RELATIVISTIC EXCHANGE OF THE ELECTRON GAS WITH TRANSVERSE PHOTONS

Result

A uniform electron gas of density n has the Fermi wave number kF = (3π²n)^(1/3). In Hartree atomic units, with c the speed of light, define

  b = kF/c,   η = √(1 + b²),   t = asinh b.

Under the premises P1 to P4 below, and for any b > 0, the exchange energy per volume e_x and the exchange potential v_x = de_x/dn are

  e_x = e_x(NR) Φ(b),   Φ = 1 − (3/2) [(bη − t)/b²]²,   (1)

  v_x = v_x(NR) Ψ(b),   Ψ = −1/2 + 3t/(2bη).   (2)

Here e_x(NR) = −kF⁴/(4π³) and v_x(NR) = −kF/π are the nonrelativistic values. The factor Φ is the sum of a part Φ_C from the instantaneous Coulomb interaction and a part Φ_T from transverse photons.

Conventions and premises

We set ħ, the electron mass, the elementary charge and 4πε₀ equal to 1, so that c = 137.036. The vector potential A is taken in Gaussian form. The 4 × 4 Dirac matrices α₁, α₂, α₃ and β are Hermitian, anticommute with one another and square to 1. A dagger denotes the Hermitian conjugate, and a prime marks the second electron state of a pair.

P1. The gas is at rest and at zero temperature in a periodic box of volume V, with a uniform neutralising background and no external magnetic field. The limit V → ∞ is taken at fixed n.

P2. The reference state contains no photons. Its electrons form a Slater determinant of positive-energy Dirac plane waves, with both spin states filled for each wave vector |k| ≤ kF. These are the Kohn–Sham orbitals of the uniform system, because a constant potential leaves the plane waves unchanged.

P3. The electromagnetic field is treated in the Coulomb gauge. The electrons repel through the instantaneous potential 1/r, and each couples to the quantised transverse field through α·A. The exchange energy is the interaction energy of first order in the squared charge, without the direct (Hartree) terms. It thus consists of first-order perturbation theory in 1/r and second-order perturbation theory in α·A.

P4. We keep the terms that are bilinear in the occupation numbers of positive-energy states (the no-pair prescription). Terms independent of these occupations belong to the vacuum and are dropped. Terms linear in them are the self-energy of a single electron and are taken to be contained in its physical mass.

Step 1. One-electron states

Measure momenta in units of c by writing p = k/c. The free Dirac Hamiltonian is then c²h(p), with

  h(p) = α·p + β.

The anticommutation rules give h² = 1 + p², so the eigenvalues of h are ±E with E = √(1 + p²). An occupied orbital is u exp(ik·r)/√V, where hu = Eu and u†u = 1. Summing over the two spin states σ gives the projector on positive energy,

  Λ(p) = Σ_σ u u† = (E + h)/(2E).   (3)

Two states per wave vector give n = kF³/(3π²), and the Fermi sphere is |p| ≤ b.

For a pair of states we write

  q = k − k′,   Q = p − p′ = q/c,   w = E − E′.

The gradient of E with respect to p has length |p|/E, which is at most b/η inside the Fermi sphere. The straight line from p to p′ lies inside that sphere, so

  |w| ≤ (b/η)|Q| < |Q|   for Q ≠ 0.   (4)

Step 2. The two interaction energies

Coulomb term. The direct term cancels against the background. The exchange term of a determinant is minus one half of the summed Coulomb self-energies of the overlap densities of pairs of occupied orbitals. For plane waves the overlap density is u′†u exp(iq·r)/V, and the Fourier transform of 1/r is 4π/q². Hence

  U_C = −(1/2) Σ (4π/V) |u′†u|²/q²,   (5)

where the sum runs over all occupied kσ and k′σ′ with k ≠ k′.

Transverse term. The field operator is

  A(r) = Σ_qλ √(2πc/(V|q|)) ξ_qλ [a_qλ exp(iq·r) + a_qλ† exp(−iq·r)].

The operator a_qλ removes a photon of energy c|q|, and the two real unit polarisation vectors ξ_qλ (λ = 1, 2) are perpendicular to q and to each other. The direct term couples to the total current, which vanishes for a filled Fermi sphere.

An electron passes from kσ to k′σ′ by emitting a photon of wave vector q. The squared matrix element for this is

  |M|² = (2πc/(V|q|)) |u′† α·ξ u|².

Let f and f′ be the occupation numbers of the two states, and let Δ = c²w be the energy that the electron gives up. The initial state must be filled and the final state empty, so the second-order energy is

  Σ f (1 − f′) |M|²/(Δ − c|q|).

By P4 we keep the term in ff′. Intermediate states with an electron–positron pair involve a single positive-energy occupation and add nothing to it. The term kept is

  U_T = Σ f f′ |M|²/(c|q| − Δ).

Its denominator is positive by (4). Interchanging the two states leaves |M|² and |q| unchanged and reverses Δ. We may therefore replace the energy denominator by its average,

  (1/2) [1/(c|q| − Δ) + 1/(c|q| + Δ)] = c|q|/(c²q² − Δ²).

Inserting |M|² gives

  U_T = +(1/2) Σ (4π/V) Σ_λ |u′† α·ξ_qλ u|²/(q² − Δ²/c²),   (6)

with the outer sum over the same pairs as in (5). No term of (6) is negative, so the transverse photons raise the energy.

Step 3. Reduction to one integral

Define the spin sums

  S₀ = Σ_σσ′ |u′†u|²,   S_T = Σ_σσ′ Σ_λ |u′† α·ξ_qλ u|².

Since q² = c²Q² and Δ²/c² = c²w², the two energies combine into the kernel

  K = K_C + K_T,   K_C = S₀/Q²,   K_T = −S_T/(Q² − w²).   (7)

In the limit of P1 each sum over k becomes Vc³ ∫ d³p/(2π)³. The energy per volume, e_x = (U_C + U_T)/V, is then

  e_x = −(c⁴/(2π)⁵) ∫ d³p ∫ d³p′ K.

Write x = |p| and y = |p′|, and let μ be the cosine of the angle between p and p′. By rotational symmetry K is a function of x, y and μ. The other three angles give a factor 4π × 2π = 8π², so that

  e_x = −(c⁴/(4π³)) I(b),

  I(b) = ∫₀^b dx ∫₀^b dy x²y² ∫₋₁¹ dμ K.   (8)

We evaluate integrals of this form by differentiating with respect to the upper limit. For an integrand g that is symmetric in its two arguments, the two edges of the square contribute equally:

  d/db ∫₀^b dx ∫₀^b dy g(x, y) = 2 ∫₀^b dy g(b, y).   (9)

The integrands below have a logarithmic singularity at x = y, which is integrable, so the right side of (9) is finite.

Step 4. The nonrelativistic reference

The nonrelativistic gas has no transverse term. Its spin functions are orthonormal and independent of momentum, so S₀ = 2 and K = 2/Q². With Q² = x² + y² − 2xyμ, the angular integral is

  ∫₋₁¹ dμ/Q² = ℓ/(xy),   ℓ(x, y) = ln[(x + y)/|x − y|].   (10)

Rule (9) gives

  dI(NR)/db = 4b ∫₀^b y ℓ(b, y) dy.

Integrate by parts, choosing (y² − b²)/2 as the antiderivative of y. The boundary term vanishes at y = 0 because ℓ does. It vanishes at y = b because z ln z → 0 as z → 0. Since ∂ℓ(b, y)/∂y = 2b/(b² − y²), the remaining integral is ∫₀^b b dy = b².

Thus dI(NR)/db = 4b³, and I(NR) = b⁴. Equation (8) now gives e_x(NR) = −kF⁴/(4π³). With dn/dkF = kF²/π², its derivative is v_x(NR) = −kF/π. The relativistic factor in (1) is therefore

  Φ = I(b)/b⁴.   (11)

Step 5. Spin sums

Call the four matrices α₁, α₂, α₃, β by the common name Γ_a, with a = 1 to 4. By the anticommutation rules, a single Γ and any product of three are traceless, while

  tr(Γ_a Γ_b) = 4δ_ab,

  tr(Γ_a Γ_b Γ_c Γ_d) = 4(δ_ab δ_cd − δ_ac δ_bd + δ_ad δ_bc).

The projector (3) turns each spin sum into a trace. For the charge,

  S₀ = tr(ΛΛ′) = (EE′ + p·p′ + 1)/(EE′).   (12)

For the components i and j of the current,

  S_ij = Σ_σσ′ (u′†α_i u)(u†α_j u′) = tr(α_i Λ α_j Λ′)
     = [δ_ij (EE′ − p·p′ − 1) + p_i p′_j + p_j p′_i]/(EE′).

The sum of the three diagonal elements is

  S_J = (3EE′ − p·p′ − 3)/(EE′).   (13)

The polarisation vectors satisfy Σ_λ ξ_i ξ_j = δ_ij − Q_i Q_j/Q². To obtain S_T we must therefore remove from S_J the component along Q. Because h(p) − h(p′) = α·Q, the eigenvalue equations for u and u′ give

  u′† α·Q u = w u′†u.

This is the continuity equation for the overlap density and its current. Its squared modulus, summed over spins and divided by Q², is the component to be removed. Hence

  S_T = S_J − w²S₀/Q².   (14)

Step 6. The combined kernel

Insert (14) into (7). The two terms that contain S₀ add up to

  (S₀/Q²) [1 + w²/(Q² − w²)] = S₀/(Q² − w²),

and so

  K = (S₀ − S_J)/(Q² − w²).

Introduce s = EE′ − p·p′, the scalar product of the two four-momenta. From E² − p² = E′² − p′² = 1 we find

  Q² − w² = 2(s − 1).

From (12) and (13) we find

  S₀ − S_J = 2(2 − s)/(EE′).

The kernel is therefore

  K = (1/(EE′)) [1/(s − 1) − 1].   (15)

Step 7. The exchange energy

Change to rapidities by setting x = sinh θ and y = sinh θ′. Then E = cosh θ, E′ = cosh θ′, dx/E = dθ and dy/E′ = dθ′. Both rapidities run from 0 to t, with sinh t = b and cosh t = η. It follows that db/dt = η and dη/dt = b.

Since s = EE′ − xyμ, the angular integral of the first term in (15) is

  ∫₋₁¹ dμ/(s − 1) = (1/(xy)) ln[(EE′ + xy − 1)/(EE′ − xy − 1)].

Now EE′ ± xy = cosh(θ ± θ′), and cosh z − 1 = 2 sinh²(z/2). The integral thus equals (2/(xy)) L, where

  L(θ, θ′) = ln |sinh((θ + θ′)/2)/sinh((θ − θ′)/2)|.

The second term in the bracket of (15) integrates to −2. Equation (8) becomes

  I = 2 ∫₀^t dθ ∫₀^t dθ′ (xyL − x²y²).   (16)

Apply rule (9) in the variable t:

  dI/dt = 4bJ − 4b²G,

where

  J = ∫₀^t sinh θ′ L(t, θ′) dθ′,

  G = ∫₀^t sinh²θ′ dθ′ = (bη − t)/2.   (17)

To find J, integrate by parts with cosh θ′ − η as the antiderivative of sinh θ′. The boundary term vanishes at θ′ = 0, where L = 0, and at θ′ = t, where it behaves as z ln z. The derivative of the logarithm is

  ∂L(t, θ′)/∂θ′ = (1/2) [coth((t + θ′)/2) + coth((t − θ′)/2)]
          = b/(η − cosh θ′).

Its denominator cancels the antiderivative, which leaves J = ∫₀^t b dθ′ = bt. Therefore

  dI/dt = 6b²t − 2b³η.   (18)

The right side can be written as 4b³η − 6b²(bη − t). We have d(b⁴)/dt = 4b³η and, by (17), d(bη − t)/dt = 2b². Integrating from t = 0, where I = 0, gives

  I = b⁴ − (3/2)(bη − t)².

Division by b⁴, as in (11), proves (1).

Step 8. The exchange potential

The density is n = c³b³/(3π²), so dn/dt = c³b²η/π². Equations (8) and (18) then give

  v_x = (de_x/dt)/(dn/dt) = −(c/(4π)) (6t/η − 2b)
    = −(cb/π) [−1/2 + 3t/(2bη)].

Since cb = kF, this proves (2). The same calculation shows that the two factors are related by

  d(b⁴Φ)/db = 4b³Ψ,   that is,   Ψ = Φ + (b/4) dΦ/db.   (19)

Step 9. Coulomb and transverse parts

Substituting p·p′ = (x² + y² − Q²)/2 in (12) brings the Coulomb kernel to the form

  K_C = [(E + E′)²/Q² − 1]/(2EE′).   (20)

Let I_C be the integral (8) with K_C in place of K. The angular integral (10) gives

  I_C = ∫₀^t dθ ∫₀^t dθ′ [(1/2) xy (E + E′)² ℓ − x²y²].

By rule (9),

  dI_C/dt = bW − 2b²G,   W = ∫₀^t sinh θ′ (η + E′)² ℓ(b, y) dθ′.

Integrate W by parts with the antiderivative

  [(η + E′)³ − 8η³]/3 = (E′ − η) [(η + E′)² + 2η(η + E′) + 4η²]/3.

The boundary terms vanish for the same reasons as in Step 4. With ∂ℓ(b, y)/∂θ′ = 2bE′/(η² − E′²), what remains is

  W = (2b/3) ∫₀^t [E′² + 3ηE′ + 4η² − 4η³/(η + E′)] dθ′.

The integral of E′² is (bη + t)/2, and that of E′ is b. The function 1/(η + E′) has the antiderivative

  (1/b) ln[cosh((t + θ′)/2)/cosh((t − θ′)/2)],

so its integral is (ln η)/b. Collecting the terms,

  W = (2b/3) [7bη/2 + t/2 + 4η²t − (4η³/b) ln η],

  dI_C/dt = (4/3) b³η + (4/3) b²(1 + 2η²) t − (8/3) bη³ ln η.

The following function has this derivative and vanishes at t = 0:

  I_C = (5/6) b⁴ + (1/3) b² + (2/3) b³ηt − (2/3) η⁴ ln η − (1/2)(bη − t)².

Dividing by b⁴ gives the Coulomb factor, and subtracting it from (1) gives the transverse factor:

  Φ_C = 5/6 + 1/(3b²) + 2ηt/(3b) − (2η⁴/(3b⁴)) ln η − (1/2) [(bη − t)/b²]²,   (21)

  Φ_T = 1/6 − 1/(3b²) − 2ηt/(3b) + (2η⁴/(3b⁴)) ln η − [(bη − t)/b²]².   (22)

This division into two parts is the one defined by the Coulomb gauge of P3.

Step 10. Limits and signs

Small b. By (17), bη − t = 2 ∫₀^b y² dy/√(1 + y²). Expanding the square root gives bη − t = 2b³/3 − b⁵/5 + O(b⁷). Equations (1) and (19) then yield

  Φ = 1 − 2b²/3 + 2b⁴/5 + O(b⁶),

  Ψ = 1 − b² + 4b⁴/5 + O(b⁶).   (23)

For the Coulomb part, use (E + E′)² = 4EE′ + w² in (20):

  K_C = 2/Q² − (1 − w²/Q²)/(2EE′).   (24)

The first term is the nonrelativistic kernel and contributes b⁴ to I_C. By (4), the rest equals −1/2 + O(b²) throughout the Fermi sphere. In (8) it contributes −(1/2)(b³/3)² ∫₋₁¹ dμ = −b⁶/9 at leading order. Hence

  Φ_C = 1 − b²/9 + O(b⁴),   Φ_T = Φ − Φ_C = −5b²/9 + O(b⁴).   (25)

At order b², the transverse photons supply five sixths of the relativistic correction to the exchange energy.

Signs. The kernel K_C is positive by (12), and it is less than 2/Q² by (4) and (24). Thus 0 < Φ_C < 1 for every b > 0. The transverse energy (6) is positive while e_x(NR) is negative, so Φ_T < 0. Both corrections raise the exchange energy above its nonrelativistic value.

Large b. As b → ∞ we have η/b = 1 + O(1/b²), t/b² → 0 and t − ln η → ln 2. Equations (1), (2) and (21) give

  Φ → −1/2,   Ψ → −1/2,   Φ_C → 1/3 + (2/3) ln 2.

The exchange energy per volume therefore approaches the positive asymptote kF⁴/(8π³).

Zeros. Since 2bη = sinh 2t, the potential factor is Ψ = −1/2 + 3t/sinh 2t. The power series of (sinh 2t)/t has positive coefficients, so Ψ falls monotonically from 1 to −1/2. Integrating (19) gives

  Φ(b) = 4 ∫₀¹ z³ Ψ(bz) dz,

a weighted mean of Ψ over smaller arguments. It follows that Φ also falls monotonically and that Φ > Ψ for b > 0. Each factor has a single zero. Solving (2) and (1) numerically, the potential changes sign at b = 1.95 and the energy at b = 2.53.

Which part of the interaction reverses the sign of exchange at high density? The plot shows Φ and Ψ from (1) and (2), together with the parts Φ_C and Φ_T from (21) and (22), against b on a logarithmic axis. The Coulomb factor stays positive and falls only from 1 to 0.795, so the reversal is due to the transverse photons, whose negative factor Φ_T cancels Φ_C at b = 2.53 and outweighs it beyond.

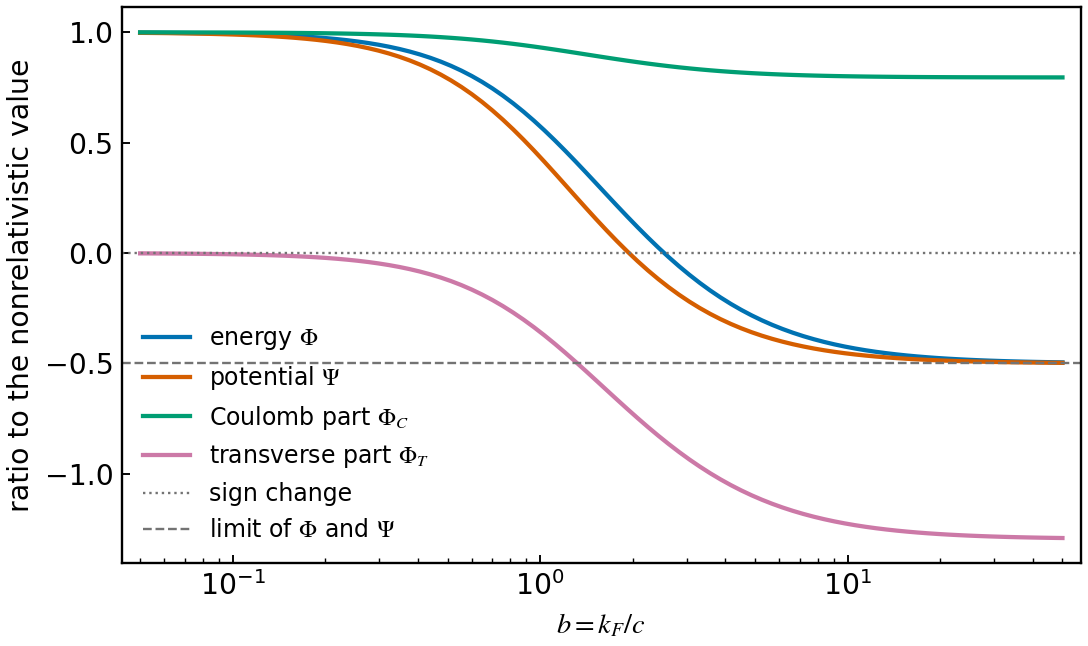

Numerical illustration: the density at the 1s shell of zinc

We model the shell by two electrons of opposite spin in a nonrelativistic hydrogen-like 1s orbital, with no contribution from other shells. The assumed orbital exponent is ζ = 30, equal to the unscreened nuclear charge of zinc. The numbers below belong to this model. Its density is

  n(r) = (2ζ³/π) exp(−2ζr).

We define the local-density exchange energy as ∫ e_x(n(r)) d³r. Its functional derivative at a point r is the potential (2), evaluated at the density n(r).

Take the radius at which the radial distribution 4πr²n(r) is largest. This is r = 1/ζ, or 0.0176 Å. There

  n = (2ζ³/π) exp(−2) = 2330 bohr⁻³ = 1.57 × 10²⁸ cm⁻³,

  kF = 40.99 bohr⁻¹,

  b = 0.2991,   η = 1.0438,   t = 0.2948.

The closed forms (21), (22), (1) and (2) give the following factors. The values in brackets are those of (23) and (25) cut off after the b² term.

  Coulomb part:     Φ_C = 0.9906   (0.9901)
  Transverse part:  Φ_T = -0.0472   (-0.0497)
  Total energy:     Φ = 0.9434   (0.9403)
  Potential:        Ψ = 0.9165   (0.9105)

The nonrelativistic exchange energy per electron is e_x(NR)/n = −3kF/(4π), which is -266.3 eV. The Dirac spinors in the Coulomb term raise it by 2.5 eV, and the transverse photons raise it by a further 12.6 eV. The result is e_x/n = -251.2 eV. The transverse shift is 5.03 times the Coulomb shift, against the ratio 5 that (25) gives as b → 0.

The exchange potential moves from v_x(NR) = -355.1 eV to v_x = -325.4 eV. At the 1s density of this model of zinc, relativity thus reduces the magnitude of the exchange energy by 5.66 % and that of the exchange potential by 8.35 %.